# Correlation and expected minimum of contact-gate gaps

## Geometry and conventions

I consider one contact standing between two neighbouring gates. I want two quantities: the correlation coefficient of the gaps on its two sides, and the expected value of the smaller gap. I work on a single cut across the gates at a fixed height, with the coordinate $x$ increasing to the right, so that each edge is a point on the $x$ axis.

The gates have pitch $p$ and nominal length $L$, both measured along $x$. I put the origin midway between the nominal gate centres. The two gate edges that face the contact then have the nominal positions $-(p-L)/2$ and $+(p-L)/2$. The contact has nominal width $W$, and its nominal centre is at the origin.

Four random errors move the edges away from these positions.

- The overlay error $\delta$ is the displacement of the contact centre from the origin, positive to the right. The origin is attached to the nominal gate grid, so a rigid shift of the whole gate layer relative to the contact counts as part of $\delta$.
- The width error $u$ is the excess of the full contact width over $W$. I define the contact centre as the midpoint of its two edges, so $u$ moves each edge outward by $u/2$.
- The gate-edge errors $e_L$ and $e_R$ are the displacements of the facing edges of the left and right gates, both positive to the right.

I write $\mathrm{E}$ for expectation, and $\varphi$ and $\Phi$ for the standard normal density and its cumulative distribution:

$$\varphi(z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}},\qquad \Phi(z)=\int_{-\infty}^{z}\varphi(t)\,dt .$$

From these definitions, $\varphi'(z)=-z\varphi(z)$ and $\Phi(z)+\Phi(-z)=1$.

## Premises

1. **Centring.** All four errors have zero mean.
2. **Independence and variances.** The four errors are mutually independent, with finite variances $\operatorname{Var}\delta=o^2$, $\operatorname{Var}u=w^2$ and $\operatorname{Var}e_L=\operatorname{Var}e_R=g^2$. At least one of $o$, $w$, $g$ is nonzero. Each is one standard deviation; $w$ refers to the full contact width and $g$ to a single gate edge.
3. **Gaussian errors.** Each of the four errors is normally distributed. An error of zero variance is a constant.

I derive the correlation from premise 2 and the expected minimum from all three. Gaps are signed lengths: a negative gap means that the contact edge has crossed the gate edge. I take the linear expressions below as the definition of the gaps for all values of the errors.

## Step 1: the two gaps

The left and right edges of the contact lie at

$$c_L=\delta-\frac{W+u}{2},\qquad c_R=\delta+\frac{W+u}{2},$$

and the facing gate edges lie at

$$x_L=-\frac{p-L}{2}+e_L,\qquad x_R=\frac{p-L}{2}+e_R .$$

The left gap is $G_L=c_L-x_L$ and the right gap is $G_R=x_R-c_R$. Substituting the positions gives

$$G_L=\mu+\delta-\frac u2-e_L,\qquad G_R=\mu-\delta-\frac u2+e_R, \tag{1}$$

where

$$\mu=\frac{p-L-W}{2}. \tag{2}$$

By premise 1, both gaps have the mean $\mu$. Equation (1) shows how each error acts. Overlay enters the two gaps with opposite signs, the width error enters them with the same sign, and each gate-edge error enters one gap.

## Step 2: variance, covariance and correlation

Covariance is linear in each of its arguments, and the covariance of two independent variables is zero. When I expand the variance of either line of (1), all cross terms therefore vanish by premise 2. Each error contributes its variance times the square of its coefficient:

$$\operatorname{Var}G_L=\operatorname{Var}G_R=o^2+\frac{w^2}{4}+g^2\equiv S^2 . \tag{3}$$

Premise 2 makes $S^2$ positive, and I take $S>0$.

In the covariance of the two gaps, each error contributes its variance times the product of its two coefficients. For $\delta$ the product is $(+1)(-1)=-1$. For $u$ it is $(-1/2)(-1/2)=1/4$. For each gate edge one of the coefficients is zero, so the product is zero. Hence

$$\operatorname{Cov}(G_L,G_R)=\frac{w^2}{4}-o^2 . \tag{4}$$

The correlation coefficient is the covariance divided by the product of the two standard deviations, which here is $S^2$. This gives my first result:

$$\boxed{\,r=\frac{w^2/4-o^2}{w^2/4+o^2+g^2}\,} \tag{5}$$

No assumption about the shape of the distributions has entered. The gaps are negatively correlated when $o>w/2$, uncorrelated when $o=w/2$, and positively correlated when $o<w/2$. The gate-edge variance appears in the denominator and not in the numerator, so increasing it draws a nonzero $r$ toward zero without changing its sign.

Subtracting (4) from (3), and adding (4) to (3), gives two relations that I need below:

$$S^2(1-r)=2o^2+g^2,\qquad S^2(1+r)=\frac{w^2}{2}+g^2 . \tag{6}$$

Both right-hand sides are non-negative, which confirms $-1\le r\le 1$. For $g>0$ both are positive, and then $|r|<1$.

## Step 3: the minimum as a mean and an absolute value

Let $M=\min(G_L,G_R)$ be the smaller gap. I introduce the half-sum and the half-difference of the gaps and evaluate them with (1):

$$A=\frac{G_L+G_R}{2}=\mu-\frac u2+\frac{e_R-e_L}{2},$$

$$B=\frac{G_L-G_R}{2}=\delta-\frac{e_L+e_R}{2}. \tag{7}$$

The actual opening between the gates has width $p-L+e_R-e_L$ and midpoint $(e_L+e_R)/2$. Thus $A$ is the gap that the actual contact would have on each side if it were centred in the actual opening, and $B$ is its displacement from that centred position.

The gaps are $G_L=A+B$ and $G_R=A-B$. If $B\ge0$, the smaller one is $A-B$. If $B<0$, the smaller one is $A+B$. The two cases combine into

$$M=A-|B| . \tag{8}$$

Expectation is linear whether or not its terms are independent, and $\mathrm{E}A=\mu$ by premise 1. Therefore

$$\mathrm{E}M=\mu-\Delta,\qquad \Delta\equiv\mathrm{E}|B| . \tag{9}$$

I call $\Delta$ the mean gap loss. The problem in two correlated variables has become one of finding the mean absolute value of a single variable.

By premise 1, $B$ has zero mean. I denote its variance by $b^2$, with $b\ge0$. Premise 2 applied to (7), followed by (6), gives

$$b^2=o^2+\frac{g^2}{4}+\frac{g^2}{4}=o^2+\frac{g^2}{2}=\frac{S^2(1-r)}{2}. \tag{10}$$

At this point I can already bound the loss. The variance of $|B|$ is $b^2-\Delta^2$ and cannot be negative, so

$$0\le\Delta\le b . \tag{11}$$

The upper bound is reached, for example, when $g=0$ and $\delta$ takes the values $+o$ and $-o$ with equal probability. To fix the ratio $\Delta/b$ I need the distribution of $B$, and this is where premise 3 enters.

## Step 4: the Gaussian average

A normal variable with zero mean and variance $\sigma^2$ has the characteristic function $\exp(-k^2\sigma^2/2)$. The characteristic function of a sum of independent variables is the product of their characteristic functions. For the three terms of $B$ in (7), this gives

$$\mathrm{E}\,e^{ikB}=e^{-k^2o^2/2}\,e^{-k^2g^2/8}\,e^{-k^2g^2/8}=e^{-k^2b^2/2}.$$

A characteristic function determines its distribution, so $B$ is normal with zero mean and variance $b^2$. I can then write $B=bz$ with $z$ standard normal. Using first the evenness of $\varphi$ and then $z\varphi=-\varphi'$, I find

$$\Delta=b\int_{-\infty}^{\infty}|z|\,\varphi(z)\,dz=2b\int_0^{\infty}z\,\varphi(z)\,dz=2b\,\varphi(0)=b\sqrt{\frac2\pi}. \tag{12}$$

This includes the case $b=0$, where $B$ vanishes with probability one. It also respects (11), because $2/\pi<1$.

From (10), $b=S\sqrt{(1-r)/2}$. When I insert this in (12), the factors of 2 under the roots cancel, and (9) becomes my second result:

$$\boxed{\,\mathrm{E}M=\mu-S\sqrt{\frac{1-r}{\pi}}\,} \tag{13}$$

It holds for equal mean gaps and independent Gaussian errors, with $S$ from (3) and $r$ from (5).

## Step 5: what the result depends on

Substituting the first relation of (6) into (13) gives the equivalent form

$$\mathrm{E}M=\mu-\sqrt{\frac{2o^2+g^2}{\pi}} . \tag{14}$$

The width variance has dropped out. Increasing $w$ increases $S$ and decreases $1-r$ in such a way that $S^2(1-r)$ stays fixed. Equation (7) shows the reason: a width error changes both gaps by the same amount, so it leaves $B$ unchanged, and it averages to zero in $A$. In the sum under the root, a unit of overlay variance counts twice as much as a unit of single-edge variance.

I check (13) against the three cases in which one kind of error acts alone.

| Error present | $S$ | $r$ | Smaller gap $M$ | Loss $\Delta$ |
|---|---|---|---|---|
| Overlay | $o$ | $-1$ | $\mu-\lvert\delta\rvert$ | $o\sqrt{2/\pi}$ |
| Contact width | $w/2$ | $+1$ | $\mu-u/2$ | $0$ |
| Gate edges | $g$ | $0$ | $\mu+\min(-e_L,e_R)$ | $g/\sqrt{\pi}$ |

In the first row the loss is the mean absolute overlay error. In the second the gaps are equal, so taking the smaller one costs nothing. The third row gives the loss for two independent Gaussian gaps, which is their standard deviation divided by $\sqrt\pi$.

If I treated the gaps as independent in the general case, keeping their true standard deviation $S$, I would therefore obtain the loss $\Delta_0=S/\sqrt\pi$. The loss from (13) is related to it by

$$\frac{\Delta}{\Delta_0}=\sqrt{1-r}. \tag{15}$$

Ignoring the correlation thus underestimates the loss when $o>w/2$ and overestimates it when $o<w/2$.

Step 5 is summarised in the plot, which shows the loss $\Delta$ and the independent-gap estimate $\Delta_0$ against the overlay standard deviation $o$, for assumed fixed values $w$ = 2 nm and $g$ = 1.5 nm. The curves cross at $o=w/2$ = 1.0 nm, where the gaps are uncorrelated. Beyond this point $\Delta$ rises faster than $\Delta_0$, and by (15) their ratio tends to $\sqrt2$ as overlay comes to dominate and $r$ approaches $-1$.

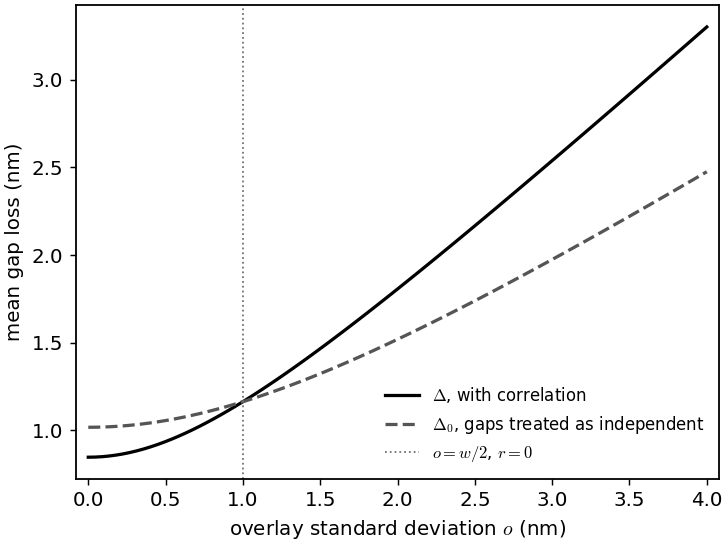

## Step 6: the distribution of the smaller gap

I now derive the density of $M$, which gives a second route to (13) as well as the spread about the mean. In this step I take $g>0$, so that $|r|<1$. I define

$$Z_L=\frac{G_L-\mu}{S},\qquad Z_R=\frac{G_R-\mu}{S},\qquad Y=\frac{Z_R-rZ_L}{\sqrt{1-r^2}} .$$

The variable $Y$ has zero mean and variance $(1-2r^2+r^2)/(1-r^2)=1$. Its covariance with $Z_L$ is proportional to $r-r=0$. Both $Y$ and $Z_L$ are linear combinations of independent Gaussian errors, so they are jointly Gaussian, and uncorrelated jointly Gaussian variables are independent.

Given $Z_L=z$, the left gap is the smaller one when $rz+\sqrt{1-r^2}\,Y>z$. This condition is

$$Y>\lambda z,\qquad \lambda=\frac{1-r}{\sqrt{1-r^2}}=\sqrt{\frac{1-r}{1+r}},$$

and it has probability $\Phi(-\lambda z)$. The case in which the right gap is smaller contributes equally by symmetry, and a tie has probability zero. The standardised minimum $Z=(M-\mu)/S$ therefore has the density

$$f(z)=2\,\varphi(z)\,\Phi(-\lambda z). \tag{16}$$

For its mean I use $z\varphi=-\varphi'$ and integrate by parts. The boundary terms vanish because $\varphi$ tends to zero and $\Phi$ is bounded. What remains is a Gaussian integral:

$$\mathrm{E}Z=-2\lambda\int_{-\infty}^{\infty}\varphi(z)\,\varphi(\lambda z)\,dz=-\sqrt{\frac2\pi}\,\frac{\lambda}{\sqrt{1+\lambda^2}} .$$

Since $\lambda^2/(1+\lambda^2)=(1-r)/2$, this equals $-\sqrt{(1-r)/\pi}$, which reproduces (13).

For the second moment, $z^2$ is even, so I may replace $f$ by its even part. That part is $\varphi(z)[\Phi(-\lambda z)+\Phi(\lambda z)]=\varphi(z)$, and hence $\mathrm{E}Z^2=1$. Subtracting the squared mean and restoring the scale gives

$$\operatorname{Var}M=S^2\left(1-\frac{1-r}{\pi}\right)=\frac{w^2}{4}+\left(1-\frac2\pi\right)o^2+\left(1-\frac1\pi\right)g^2 . \tag{17}$$

The width variance, which is absent from the mean of $M$, is present in its variance.

For a required clearance $c$, I set $z_c=(c-\mu)/S$. The probability that at least one gap falls below $c$ is

$$P=\int_{-\infty}^{z_c}2\,\varphi(z)\,\Phi(-\lambda z)\,dz . \tag{18}$$

The factor $\Phi(-\lambda z)$ decreases with $z$, so over the range of integration it lies between $1-\Phi(\lambda z_c)$ and 1. It follows that

$$2\,\Phi(z_c)\,[1-\Phi(\lambda z_c)]\le P\le 2\,\Phi(z_c), \tag{19}$$

where $\Phi(z_c)$ is the probability that one specified gap falls below $c$.

## Step 7: the role of equal mean gaps

To see what the centring premise contributes, I give the overlay error a mean $m$ and keep everything else, with $b>0$. The mean gaps become $\mu+m$ and $\mu-m$. A constant shift changes no variance or covariance, so (3) and (5) stand. The mean of $A$ is still $\mu$, so (9) stands too, now with $B=m+bz$.

This $B$ changes sign at $z=-m/b$. Splitting the integral there, I obtain

$$\Delta(m)=\int_{-m/b}^{\infty}(m+bz)\,\varphi(z)\,dz-\int_{-\infty}^{-m/b}(m+bz)\,\varphi(z)\,dz .$$

The terms in $m$ give $m[\Phi(m/b)-\Phi(-m/b)]$. The terms in $bz$ each give $b\,\varphi(m/b)$, once the minus sign before the second integral is included. Thus

$$\Delta(m)=m\left[2\Phi\!\left(\frac mb\right)-1\right]+2b\,\varphi\!\left(\frac mb\right), \tag{20}$$

which reduces to (12) at $m=0$. On differentiating, the two terms proportional to $(m/b)\,\varphi(m/b)$ cancel and leave

$$\frac{d\Delta}{dm}=2\Phi\!\left(\frac mb\right)-1 .$$

The derivative has the sign of $m$, so the loss is least at $m=0$. For fixed dimensions and variances, (13) is therefore the largest expected smaller gap that any choice of mean overlay can give.

## Numerical illustration

I take a model layout of a tungsten contact between two polysilicon gates at a pitch of 90 nm. I assume a gate length of 30 nm and a contact width of 32 nm. For the errors I assume premises 1 to 3, with the standard deviations $o$ = 3 nm, $w$ = 2 nm and $g$ = 1.5 nm. All of these values except the pitch are assumed parameters, so the results describe this model layout.

Equation (2) gives a mean gap of $\mu$ = 14.0 nm on each side. The three contributions to the variance in (3) are 9.00 nm² from overlay, 1.00 nm² from contact width and 2.25 nm² from the gate edge. Their sum is $S^2$ = 12.25 nm², so $S$ = 3.50 nm.

The covariance (4) is -8.00 nm², and (5) gives the correlation $r$ = −0.653. It is negative because $o$ exceeds $w/2$. The mean gap loss is $\Delta$ = 2.54 nm, below the bound $b$ = 3.18 nm of (11). By (13), the expected smaller gap is

**$\mathrm{E}M$ = 11.46 nm.**

Treating the gaps as independent would give a loss of 1.97 nm and an expected smaller gap of 12.03 nm. The negative correlation enlarges the loss by the factor 1.29 of (15). An assumed mean overlay offset of 2 nm would raise the loss further, to 3.02 nm by (20), and lower the expected smaller gap to 10.98 nm.

For the centred contact, (17) gives the smaller gap a standard deviation of 2.41 nm, less than the 3.50 nm of either gap. With an assumed required clearance of 5 nm, I have $z_c$ = −2.57 and $\lambda$ = 2.18. One specified gap then falls below the clearance with probability 0.506 %. The two bounds in (19) differ by the fraction $\Phi(\lambda z_c)$ = 9.9 × 10⁻⁹ of the upper one, so to the figures shown $P$ is twice the one-sided probability: the smaller gap falls below the clearance with probability 1.01 %.